\section*{Problem: hopping and exchange of a Cu adatom on Cu(001)}

A Cu adatom rests in a fourfold hollow of a Cu(001) terrace. The nearest-neighbour distance in the surface layer is $d$. Two processes enter the rate catalogue.

\begin{itemize}
\item \textbf{Hop (h).} The adatom crosses the bridge between two surface atoms and comes to rest in the adjacent hollow, at distance $d$.
\item \textbf{Exchange (x).} The adatom takes the place of one of the four surface atoms around its hollow. The displaced atom becomes the new adatom, in the hollow diagonally across the vacated site. The occupied hollow thereby shifts by $\sqrt{2}\,d$.
\end{itemize}

Each hollow has four symmetry-equivalent saddles for hops and four for exchanges. In the model, the adatom and the four surface atoms around its initial hollow move. All other atoms are held fixed in positions that keep the fourfold symmetry of this hollow. There are therefore $N=15$ coordinates, the same ones for both processes.

The barriers and frequencies below are assumed parameters of the model, in the form in which a first-principles calculation would supply them. The barriers, measured from the minimum to the saddle, are
\begin{equation}
\Delta E_{\mathrm h}=0.50\ \mathrm{eV},\qquad
\Delta E_{\mathrm x}=0.55\ \mathrm{eV}.
\end{equation}
The normal-mode frequencies $\nu$, in cycles per unit time, are listed in THz.

\begin{center}
\begin{tabular}{cccc}
\hline
Mode & Minimum & Hop saddle & Exchange saddle\\
\hline
1 & 2.5 & 2.0 & 1.6\\
2 & 2.5 & 3.2 & 2.0\\
3 & 3.0 & 3.4 & 2.4\\
4 & 3.5 & 3.6 & 3.2\\
5 & 3.5 & 3.7 & 3.4\\
6 & 3.8 & 4.2 & 3.6\\
7 & 4.2 & 4.4 & 4.0\\
8 & 4.5 & 4.5 & 4.2\\
9 & 4.5 & 4.7 & 4.4\\
10 & 4.8 & 5.0 & 4.8\\
11 & 5.0 & 5.4 & 5.0\\
12 & 5.5 & 5.5 & 5.4\\
13 & 5.5 & 5.8 & 5.6\\
14 & 5.8 & 6.2 & 6.0\\
15 & 6.2 & imaginary & imaginary\\
\hline
\end{tabular}
\end{center}

The temperature is $T=300$ K.

\begin{enumerate}
\item[(a)] Derive the classical harmonic transition-state rate over one saddle. \hfill [8]
\item[(b)] Calculate the prefactors of the two processes. \hfill [3]
\item[(c)] Calculate the rate over one saddle of each kind, the mean residence time in a hollow, and the probability that the next event is a hop. \hfill [5]
\item[(d)] Calculate $D/d^2$, where $D$ is the diffusion coefficient of the adatom position, and the share of $D$ due to exchange. \hfill [4]
\item[(e)] Find the temperatures at which the two processes have equal rates and equal contributions to $D$. By how much must $\Delta E_{\mathrm x}$ fall, with all other data fixed, to make the two rates equal at the given temperature? \hfill [5]
\end{enumerate}

\section*{Solution}

\subsection*{(a) Rate over one saddle}

\textbf{Coordinates.} Multiply each Cartesian displacement by the square root of the mass of its atom. The kinetic energy then becomes half the sum of the squared velocities. An orthogonal rotation diagonalises the matrix of second derivatives of the potential energy $V$. With normal coordinates $Q_i$ at the minimum and $S_j$ at the saddle, the harmonic expansions are
\begin{equation}
V=V_0+\frac12\sum_{i=1}^{N}\omega_i^2Q_i^2
\qquad\text{(minimum)},
\end{equation}
\begin{equation}
V=V_0+\Delta E+\frac12\sum_{j=1}^{N-1}\omega_j'^2S_j^2-\frac12\lambda^2S_N^2
\qquad\text{(saddle)}.
\end{equation}
Here $\omega=2\pi\nu$ is an angular frequency, and $S_N$ is the unstable coordinate, positive on the product side. The two coordinate sets differ by a shift and a rotation, so volume elements are equal and the kinetic energy keeps its form.

\textbf{Premises.} The motion is classical, and the initial well is in thermal equilibrium. The harmonic expansions hold wherever the Boltzmann weight contributes to the integrals. Each outward crossing of the dividing surface $S_N=0$ counts as one completed event.

\textbf{Flux.} The rate is the equilibrium outward flux through the dividing surface, divided by the population of the well. The velocity integrals of all coordinates except $S_N$ cancel, which leaves
\begin{equation}
k=\langle \dot S_N\rangle_+\,
\frac{\displaystyle\int e^{-V(S_N=0)/k_{\mathrm B}T}\,dS_1\cdots dS_{N-1}}
{\displaystyle\int e^{-V/k_{\mathrm B}T}\,dQ_1\cdots dQ_N}.
\end{equation}
The velocity factor counts outward motion in the numerator and all velocities in the normalisation:
\begin{equation}
\langle \dot S_N\rangle_+=
\frac{\displaystyle\int_0^\infty v\,e^{-v^2/2k_{\mathrm B}T}\,dv}
{\displaystyle\int_{-\infty}^{\infty}e^{-v^2/2k_{\mathrm B}T}\,dv}
=\frac{k_{\mathrm B}T}{\sqrt{2\pi k_{\mathrm B}T}}
=\sqrt{\frac{k_{\mathrm B}T}{2\pi}}.
\end{equation}
Each stable coordinate contributes a Gaussian integral,
\begin{equation}
\int_{-\infty}^{\infty}e^{-\omega^2Q^2/2k_{\mathrm B}T}\,dQ
=\frac{\sqrt{2\pi k_{\mathrm B}T}}{\omega}.
\end{equation}
There are $N-1$ such factors in the numerator and $N$ in the denominator. The common energy $V_0$ cancels, so
\begin{equation}
k=\sqrt{\frac{k_{\mathrm B}T}{2\pi}}\,
\frac{1}{\sqrt{2\pi k_{\mathrm B}T}}\,
\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j'}\,
e^{-\Delta E/k_{\mathrm B}T}
=\frac{1}{2\pi}\,
\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j'}\,
e^{-\Delta E/k_{\mathrm B}T}.
\end{equation}
Substituting $\omega=2\pi\nu$ gives $N$ factors of $2\pi$ above and $N-1$ below. The one left over cancels the prefactor $1/2\pi$, and the Vineyard rate is
\begin{equation}
\boxed{\;k=\nu^{*}e^{-\Delta E/k_{\mathrm B}T},\qquad
\nu^{*}=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu_j'}\;}
\end{equation}
The curvature $\lambda^2$ has dropped out because the saddle integral is taken at $S_N=0$. The imaginary frequencies are therefore not needed. The quotient has one more frequency above than below, so $\nu^{*}$ has the unit of a frequency. Angular frequencies inserted into the boxed formula would make each rate too large by a factor $2\pi$.

\subsection*{(b) Prefactors}

The products are conveniently formed through sums of logarithms,
\begin{equation}
L=\sum_i\ln\frac{\nu_i}{1\ \mathrm{THz}},
\qquad
\nu^{*}=e^{L_{\min}-L_{\mathrm{saddle}}}\ \mathrm{THz}.
\end{equation}
The table gives
\begin{equation}
L_{\min}=21.385,\qquad
L_{\mathrm h}=20.221,\qquad
L_{\mathrm x}=18.388,
\end{equation}
with 15 terms in the first sum and 14 in each of the others. Hence
\begin{equation}
\nu_{\mathrm h}^{*}=3.20\ \mathrm{THz},\qquad
\nu_{\mathrm x}^{*}=20.0\ \mathrm{THz}.
\end{equation}
The exchange prefactor is larger by a factor 6.25. The same minimum enters both prefactors, so this factor comes from the lower product of real frequencies at the exchange saddle.

\subsection*{(c) Rates, residence time and event probability}

The thermal energy is $k_{\mathrm B}T=25.9$ meV. The exponents are
\begin{equation}
\frac{\Delta E_{\mathrm h}}{k_{\mathrm B}T}=19.34,\qquad
\frac{\Delta E_{\mathrm x}}{k_{\mathrm B}T}=21.27.
\end{equation}
With $1\ \mathrm{THz}=10^9\ \mathrm{ms^{-1}}$, the rates over one saddle are
\begin{equation}
k_{\mathrm h}=12.8\ \mathrm{ms^{-1}},\qquad
k_{\mathrm x}=11.5\ \mathrm{ms^{-1}}.
\end{equation}

The eight processes that leave a hollow are treated as independent, each with a constant rate. The total escape rate is then $\Gamma=4k_{\mathrm h}+4k_{\mathrm x}$, and the adatom is still in its hollow after time $t$ with probability $e^{-\Gamma t}$. The mean residence time follows as
\begin{equation}
\tau=\int_0^\infty t\,\Gamma e^{-\Gamma t}\,dt
=\frac{1}{4(k_{\mathrm h}+k_{\mathrm x})}
=0.0103\ \mathrm{ms}.
\end{equation}
The probability that the next event is a hop is
\begin{equation}
P_{\mathrm h}=\int_0^\infty 4k_{\mathrm h}e^{-\Gamma t}\,dt
=\frac{k_{\mathrm h}}{k_{\mathrm h}+k_{\mathrm x}}
=0.525.
\end{equation}
Hops are the more frequent events in this model at 300 K.

\subsection*{(d) Diffusion coefficient}

Successive displacements are independent, and the four directions of each process are equally likely. The mean displacement is therefore zero, and cross terms between different events average to zero. The mean square displacement is the sum of the squared lengths, each weighted by its rate:
\begin{equation}
\langle r^2\rangle=\left[4k_{\mathrm h}d^2+4k_{\mathrm x}(\sqrt2\,d)^2\right]t.
\end{equation}
In two dimensions $\langle r^2\rangle=4Dt$, so
\begin{equation}
\frac{D}{d^2}=k_{\mathrm h}+2k_{\mathrm x}
=35.8\ \mathrm{ms^{-1}}.
\end{equation}
The share due to exchange is
\begin{equation}
\frac{2k_{\mathrm x}}{k_{\mathrm h}+2k_{\mathrm x}}=0.644.
\end{equation}
Exchange thus contributes more to $D$ than hopping does, although it is the less frequent event. The squared displacement, twice that of a hop, reverses the order.

\subsection*{(e) Crossover temperatures and barrier margin}

The ratio of the two rates is
\begin{equation}
\frac{k_{\mathrm x}}{k_{\mathrm h}}
=\frac{\nu_{\mathrm x}^{*}}{\nu_{\mathrm h}^{*}}
\exp\!\left(-\frac{\Delta E_{\mathrm x}-\Delta E_{\mathrm h}}{k_{\mathrm B}T}\right).
\end{equation}
Since $\Delta E_{\mathrm x}>\Delta E_{\mathrm h}$, it rises with temperature. Setting it to 1 gives the temperature of equal rates,
\begin{equation}
T_k=\frac{\Delta E_{\mathrm x}-\Delta E_{\mathrm h}}
{k_{\mathrm B}\ln(\nu_{\mathrm x}^{*}/\nu_{\mathrm h}^{*})}
=317\ \mathrm{K}.
\end{equation}
Equal contributions to $D$ require $2k_{\mathrm x}=k_{\mathrm h}$, hence
\begin{equation}
T_D=\frac{\Delta E_{\mathrm x}-\Delta E_{\mathrm h}}
{k_{\mathrm B}\ln(2\nu_{\mathrm x}^{*}/\nu_{\mathrm h}^{*})}
=230\ \mathrm{K}.
\end{equation}
The given temperature lies between $T_D$ and $T_k$, in agreement with parts (c) and (d).

Both shares due to exchange rise with temperature, but the share of $D$ passes one half at $T_D$ and the share of events only at $T_k$. Between these temperatures exchange is the less frequent event and still contributes more to $D$. The shares are plotted against $T$ with the barriers fixed at $\Delta E_{\mathrm h}=0.50$ eV and $\Delta E_{\mathrm x}=0.55$ eV and with the prefactors of part (b).

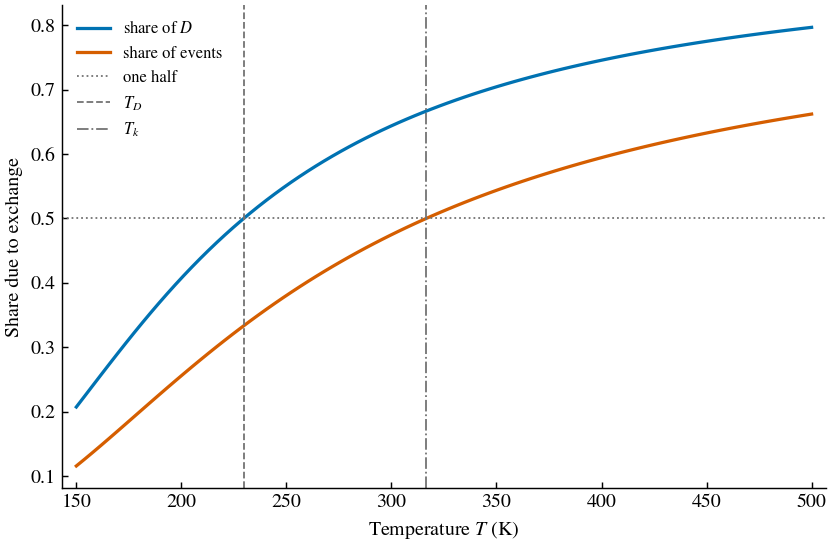

At fixed $T$, the rates are equal when the exchange barrier has the value
\begin{equation}
\Delta E_{\mathrm x}^{=}=\Delta E_{\mathrm h}
+k_{\mathrm B}T\ln\frac{\nu_{\mathrm x}^{*}}{\nu_{\mathrm h}^{*}}.
\end{equation}
The required reduction is
\begin{equation}
\Delta E_{\mathrm x}-\Delta E_{\mathrm x}^{=}
=2.6\ \mathrm{meV}.
\end{equation}
A larger reduction makes exchange the more frequent event at 300 K. The order of the two rates in this catalogue is therefore fixed by a barrier margin smaller than $k_{\mathrm B}T$.